# Explicit time steps for segregation transfer between two cells

I consider two neighbouring cells on either side of an interface. Cell 1 has width $h_1$ and dopant concentration $C_1$, and cell 2 has width $h_2$ and concentration $C_2$. Both concentrations are cell averages, counted in atoms per volume. The flux across the interface, counted positive from cell 1 to cell 2, is

$$J = k\,(C_1 - m\,C_2).$$

The transfer coefficient $k$ is a velocity, and the segregation coefficient $m$ is a pure number. I take $k$, $m$, $h_1$ and $h_2$ as positive constants and omit every other flux, so no dopant enters or leaves the pair. The goal is the largest forward Euler step that keeps this exchange stable, and the largest one that keeps it from overshooting equilibrium.

## Problem 1. Balance and equilibrium

Write the rate equations of the two cells. Find the conserved quantity and the equilibrium that belongs to a given start.

**Solution.** Per unit interface area, cell 1 holds $h_1C_1$ atoms and cell 2 holds $h_2C_2$. The flux takes atoms from the first and gives them to the second:

$$h_1\frac{dC_1}{dt} = -J,\qquad h_2\frac{dC_2}{dt} = +J.$$

I add the two equations. The right-hand sides cancel, so the dose

$$N = h_1C_1 + h_2C_2$$

is constant in time.

At equilibrium $J=0$, which means $C_1 = m\,C_2$. I insert this into the dose, get $N = (m h_1 + h_2)\,C_2$, and read off

$$C_2^{\rm eq} = \frac{N}{h_2 + m h_1},\qquad C_1^{\rm eq} = \frac{mN}{h_2 + m h_1}.$$

The natural measure of the distance from equilibrium is the combination that drives the flux,

$$u = C_1 - m\,C_2 .$$

To see what $u$ says about each cell, I subtract the equilibrium values from the current ones. For cell 1,

$$C_1 - C_1^{\rm eq} = \frac{(h_2+mh_1)C_1 - m h_1C_1 - m h_2C_2}{h_2+mh_1} = \frac{h_2}{h_2+mh_1}\,u .$$

The same subtraction for cell 2 gives

$$C_2 - C_2^{\rm eq} = -\frac{h_1}{h_2+mh_1}\,u .$$

Both displacements are fixed multiples of $u$, with opposite signs. One number therefore describes the whole approach to equilibrium, and both cells reach or cross their equilibrium values together.

## Problem 2. The relaxation rate

Show that $u$ decays exponentially, and find its rate.

**Solution.** I differentiate $u$ and use the two balances:

$$\frac{du}{dt} = \frac{dC_1}{dt} - m\frac{dC_2}{dt} = -\frac{J}{h_1} - \frac{mJ}{h_2}.$$

The two terms have the same sign: a positive flux lowers $C_1$ and raises $mC_2$, and each change closes the gap. With $J = ku$ this becomes

$$\frac{du}{dt} = -R\,u,\qquad R = k\left(\frac{1}{h_1}+\frac{m}{h_2}\right).$$

Hence $u(t) = u_0e^{-Rt}$, where $u_0$ is the initial gap. The displacements from Problem 1 then give the concentrations:

$$C_1(t) = C_1^{\rm eq} + \frac{h_2\,u_0}{h_2+mh_1}e^{-Rt},\qquad
C_2(t) = C_2^{\rm eq} - \frac{h_1\,u_0}{h_2+mh_1}e^{-Rt}.$$

It helps to name the two contributions to the rate,

$$a = \frac{k}{h_1},\qquad b = \frac{mk}{h_2},\qquad R = a+b.$$

Here $a$ is the rate at which cell 1 would relax if $C_2$ were held fixed, and $b$ is the rate at which cell 2 would relax if $C_1$ were held fixed. The segregation coefficient multiplies the term of cell 2, because the flux contains $C_2$ with the weight $m$.

## Problem 3. The forward Euler recursion

Replace the time derivative by a forward Euler step of length $\Delta t$. Find the gap and both concentrations after $n$ equal steps.

**Solution.** The flux is evaluated at the old time level, marked by the superscript $n$:

$$C_1^{n+1} = C_1^n - \frac{k\Delta t}{h_1}u^n,\qquad
C_2^{n+1} = C_2^n + \frac{k\Delta t}{h_2}u^n.$$

First I check the dose. Multiplying the first equation by $h_1$, the second by $h_2$ and adding removes the flux terms, so $N$ is the same after every step. The equilibrium that belongs to the discrete solution is therefore the one from Problem 1, whatever the step length.

Next I form the new gap from the two new concentrations:

$$u^{n+1} = u^n - k\Delta t\left(\frac1{h_1}+\frac m{h_2}\right)u^n = (1-R\Delta t)\,u^n.$$

I call the factor $q = 1-R\Delta t$. After $n$ steps $u^n = q^nu_0$. The relations between displacement and gap used nothing but the dose, so they hold for the discrete values too:

$$C_1^n = C_1^{\rm eq} + \frac{h_2\,u_0}{h_2+mh_1}q^n,\qquad
C_2^n = C_2^{\rm eq} - \frac{h_1\,u_0}{h_2+mh_1}q^n.$$

Compared with Problem 2, the factor $e^{-R\Delta t}$ per step has been replaced by $1-R\Delta t$. The remaining questions concern this one factor.

## Problem 4. The stability limit

Call the scheme stable if the concentrations stay bounded for every start, however many steps are taken. Find the permitted steps, and describe what happens at the limit itself.

**Solution.** The equilibrium parts in Problem 3 do not depend on $n$. The concentrations are thus bounded for every $u_0$ if and only if the powers $q^n$ are bounded, which requires $|q|\le1$:

$$-1 \le 1-R\Delta t \le 1 .$$

The right inequality holds for every positive step. The left one gives

$$\boxed{\;\Delta t \le \frac{2}{R} = \frac{2}{k\,(1/h_1+m/h_2)}\;}$$

At $\Delta t = 2/R$ the factor is $q=-1$. The gap then keeps its size and reverses its sign at every step. The concentrations are bounded, yet they do not approach equilibrium unless $u_0=0$. Convergence to equilibrium for every start needs $|q|<1$, that is $0<\Delta t<2/R$.

The same limit follows from the matrix of the rate equations,

$$A = k\begin{pmatrix}-1/h_1 & m/h_1\\ 1/h_2 & -m/h_2\end{pmatrix}.$$

Its trace is $-R$ and its determinant is zero, so its eigenvalues are $0$ and $-R$. One Euler step multiplies the vector of concentrations by $I+\Delta t\,A$, whose eigenvalues are $1$ and $1-R\Delta t$. The first belongs to the equilibrium ratio $C_1:C_2=m:1$, which a step leaves unchanged. The second belongs to an exchange of atoms at zero total dose.

## Problem 5. The limit for freedom from overshoot

Say that a step overshoots if the gap changes sign during it. Find the steps that never overshoot, and extend the answer to steps of varying length.

**Solution.** For $u^n\neq0$ the new gap has the opposite sign if and only if $q<0$. Overshoot is therefore absent when $1-R\Delta t\ge0$:

$$\boxed{\;\Delta t \le \frac1R = \frac{1}{k\,(1/h_1+m/h_2)}\;}$$

This is half the stability limit. By Problem 1 both cells cross their equilibrium values when $u$ changes sign, so the criterion covers both concentrations at once.

The step lengths now fall into these classes:

| Step | Factor $q$ | Course of the gap |
|---|---|---|
| $0<\Delta t<1/R$ | $0<q<1$ | shrinks, keeps its sign |
| $\Delta t=1/R$ | $q=0$ | vanishes in one step |
| $1/R<\Delta t<2/R$ | $-1<q<0$ | shrinks, alternates in sign |
| $\Delta t=2/R$ | $q=-1$ | keeps its size, alternates in sign |
| $\Delta t>2/R$ | $q<-1$ | grows, alternates in sign |

If the step length varies, the gap after $n$ steps is $u_0$ times the product of the factors $1-R\Delta t_j$. When every $\Delta t_j\le1/R$, each factor lies between 0 and 1. The gap then keeps its sign or vanishes, and its size never grows.

## Problem 6. Positive concentrations and tests on single cells

(a) Which steps keep both concentrations non-negative for every non-negative start? (b) Suppose I tested each cell separately, with its neighbour's concentration frozen. Would the two resulting stability limits protect the coupled scheme?

**Solution.** (a) I sort the Euler step by the old concentrations:

$$C_1^{n+1} = (1-a\Delta t)\,C_1^n + ma\Delta t\,C_2^n,$$
$$C_2^{n+1} = \frac{k\Delta t}{h_2}\,C_1^n + (1-b\Delta t)\,C_2^n.$$

The two coefficients that couple the cells are positive. If $a\Delta t\le1$ and $b\Delta t\le1$, all four coefficients are non-negative, and so are the new concentrations. If one of these conditions fails, I put all the dopant into the corresponding cell, and the first step makes its concentration negative. The sought limit is therefore

$$\Delta t_+ = \min\left(\frac1a,\frac1b\right) = \min\left(\frac{h_1}{k},\frac{h_2}{mk}\right).$$

The larger of $a$ and $b$ is smaller than their sum and at least half of it. Taking reciprocals, I obtain

$$\frac1R < \Delta t_+ \le \frac2R .$$

A step free of overshoot thus also keeps the concentrations non-negative. A stable step need not do so, unless $a=b$, where $\Delta t_+$ and $2/R$ coincide.

(b) With $C_2$ frozen, the displacement of $C_1$ from $mC_2$ is multiplied by $1-a\Delta t$ per step, which gives the limit $2/a$. With $C_1$ frozen, the displacement of $C_2$ from $C_1/m$ is multiplied by $1-b\Delta t$, which gives $2/b$. Since $R=a+b$ exceeds both $a$ and $b$,

$$\frac2R < \min\left(\frac2a,\frac2b\right).$$

Every step between these two values passes both single-cell tests and still makes the coupled scheme diverge. The tests miss that both cells move during the same step and that both movements close the same gap. The rates have to be added before the limit is taken.

## Problem 7. The time error below the overshoot limit

Let $x=R\Delta t$ with $0<x\le1$. Bound the difference between the Euler gap and the gap of the differential equation at all step times, as a fraction of $u_0$. Derive a step length that guarantees a tolerance $\varepsilon\le1/2$.

**Solution.** I compare the factors $p=e^{-x}$ and $q=1-x$. Integration by parts gives

$$p-q = e^{-x}-1+x = \int_0^x (x-s)\,e^{-s}\,ds .$$

The integrand is non-negative and at most $x-s$, so $0\le p-q\le x^2/2$. In particular $0\le q\le p$.

After $n\ge1$ steps the error is

$$p^n-q^n = (p-q)\sum_{j=0}^{n-1}p^{\,n-1-j}q^{\,j} \le n\,(p-q)\,p^{n-1}.$$

It is non-negative: the Euler gap closes too early. I insert the bound on $p-q$ and collect the product $nx$:

$$p^n-q^n \le \frac{n x^2}{2}e^{-(n-1)x} = \frac{x\,e^{x}}{2}\left(nx\,e^{-nx}\right).$$

The function $y\,e^{-y}$ has its maximum $1/e$ at $y=1$, hence

$$0\le p^n-q^n \le \frac{x}{2}\,e^{x-1}\qquad\text{for all } n\ge1 .$$

The error stays below $\varepsilon$, or equals it at most, if $x e^x\le 2e\varepsilon$. The left side increases with $x$. With the Lambert function $W$, defined for non-negative arguments by $W(z)e^{W(z)}=z$ and $W(z)\ge0$, the condition becomes

$$\Delta t \le \frac{W(2e\varepsilon)}{R}.$$

For $\varepsilon\le1/2$ the argument is at most $e$, so $W\le1$ and the premise $x\le1$ is met.

At the overshoot limit $x=1$, the Euler gap vanishes after one step while the differential equation leaves the fraction $1/e$. Freedom from overshoot therefore secures the right direction of the exchange, and a prescribed accuracy needs its own condition.

## Problem 8. Phosphorus at a germanium-silicon interface

Cell 1 is germanium with $h_1=$ 4 nm, and cell 2 is silicon with $h_2=$ 0.5 nm. For phosphorus I use a model with an assumed transfer coefficient $k=$ 0.02 nm/s and an assumed segregation coefficient $m=$ 0.3, both held constant. The starting concentrations are 5 × 10¹⁹ cm⁻³ in germanium and 10¹⁹ cm⁻³ in silicon.

(a) Find the limits for stability, overshoot and positivity. (b) Follow two steps of 40 s, 100 s and 150 s. (c) Exchange the two cell widths. (d) Find a step for a tolerance of 0.01 of the initial gap.

**Solution.** All numbers below are results of this model and rest on the assumed $k$ and $m$.

(a) The two contributions to the rate are

- germanium: $a=k/h_1=$ 0.00500 s⁻¹,
- silicon: $b=mk/h_2=$ 0.0120 s⁻¹.

Their sum is $R=$ 0.0170 s⁻¹, of which the silicon cell supplies 70.6 percent. The limits follow:

| Requirement | Formula | Largest step (s) |
|---|---|---|
| no overshoot | $1/R$ | 58.8 |
| non-negative for every start | $\min(1/a,1/b)$ | 83.3 |
| stability | $2/R$ | 118 |
| single-cell test, silicon | $2/b$ | 167 |
| single-cell test, germanium | $2/a$ | 400 |

(b) The dose fixes the equilibrium at 3.62 × 10¹⁹ cm⁻³ in germanium and 1.21 × 10²⁰ cm⁻³ in silicon. Phosphorus must therefore move from germanium to silicon. Two Euler steps from the given start lead to these concentrations:

| $\Delta t$ (s) | $q$ | Ge, step 1 (cm⁻³) | Si, step 1 (cm⁻³) | Ge, step 2 (cm⁻³) | Si, step 2 (cm⁻³) |
|---|---|---|---|---|---|
| 40 | 0.320 | 4.06 × 10¹⁹ | 8.52 × 10¹⁹ | 3.76 × 10¹⁹ | 1.09 × 10²⁰ |
| 100 | −0.700 | 2.65 × 10¹⁹ | 1.98 × 10²⁰ | 4.30 × 10¹⁹ | 6.64 × 10¹⁹ |
| 150 | −1.55 | 1.48 × 10¹⁹ | 2.92 × 10²⁰ | 6.94 × 10¹⁹ | −1.45 × 10²⁰ |

The first step length lies below $1/R$, and both cells approach equilibrium from one side. The second lies between $1/R$ and $2/R$: silicon rises above its equilibrium value in the first step and falls below it in the second, while the gap shrinks.

The second length also exceeds the positivity limit. The start chosen here stays positive through both steps. If all the phosphorus began in silicon, the first step would multiply the silicon concentration by $1-b\Delta t=$ −0.200 and make it negative.

The third length passes both single-cell tests but exceeds $2/R$. The gap grows in size at each step, and the silicon concentration is negative after the second.

The gap closes from one side with steps of 40 s, swings about zero with shrinking size at 100 s, and swings with growing size at 150 s. The plot shows $u/u_0$ against time for these Euler steps, with straight lines between the step times, and for the differential equation. The fixed parameters are $h_1=$ 4 nm, $h_2=$ 0.5 nm, $k=$ 0.02 nm/s and $m=$ 0.3.

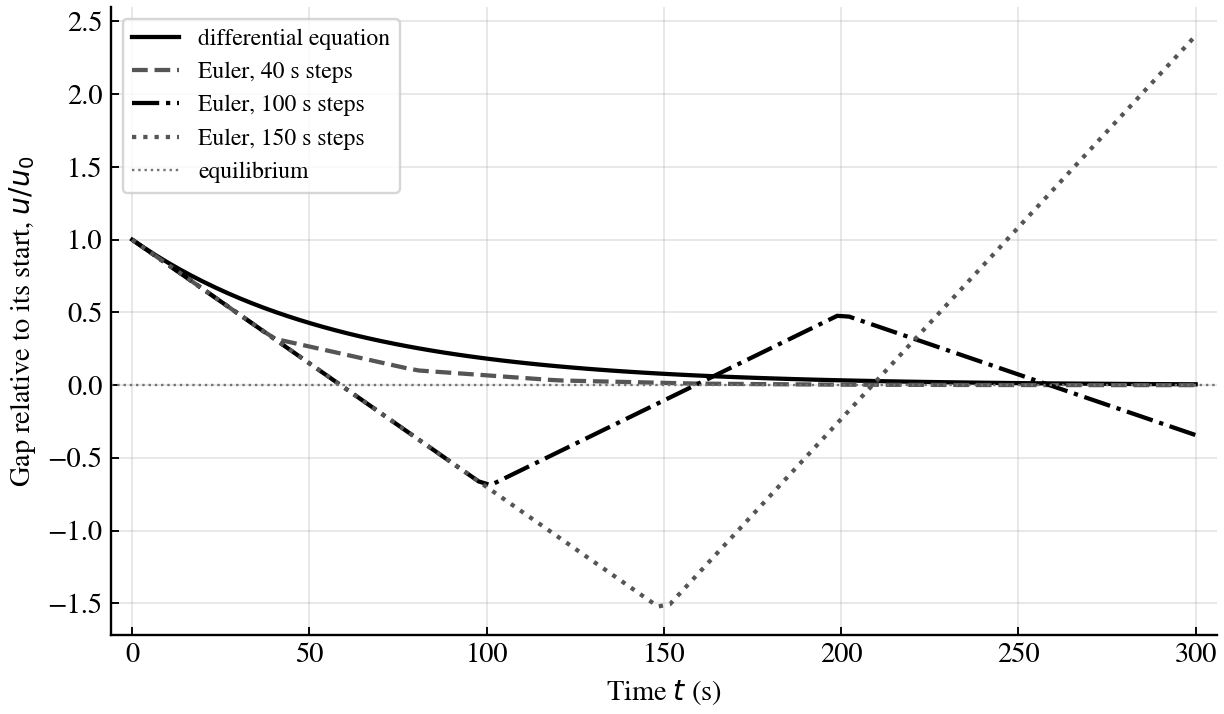

(c) With 0.5 nm of germanium and 4 nm of silicon, and the same $k$ and $m$, the rate becomes 0.0415 s⁻¹. The stability limit falls to 48.2 s, and the overshoot limit to 24.1 s. The widths cannot be exchanged freely because $m$ weights the silicon term alone. With $m<1$, a thin cell restricts the step more strongly on the germanium side.

(d) The tolerance gives $W(2e\varepsilon)=$ 0.0516, so a step of up to 3.04 s is sufficient in the original arrangement. I choose 2.5 s and check it after 24 steps, at 60 s. The differential equation leaves the fraction 0.361 of the initial gap, and forward Euler leaves 0.353. The difference of 0.00796 lies within the tolerance.

For this pair of cells the explicit transfer is thus stable up to 118 s and free of overshoot up to 58.8 s, while the chosen tolerance is guaranteed up to 3.04 s.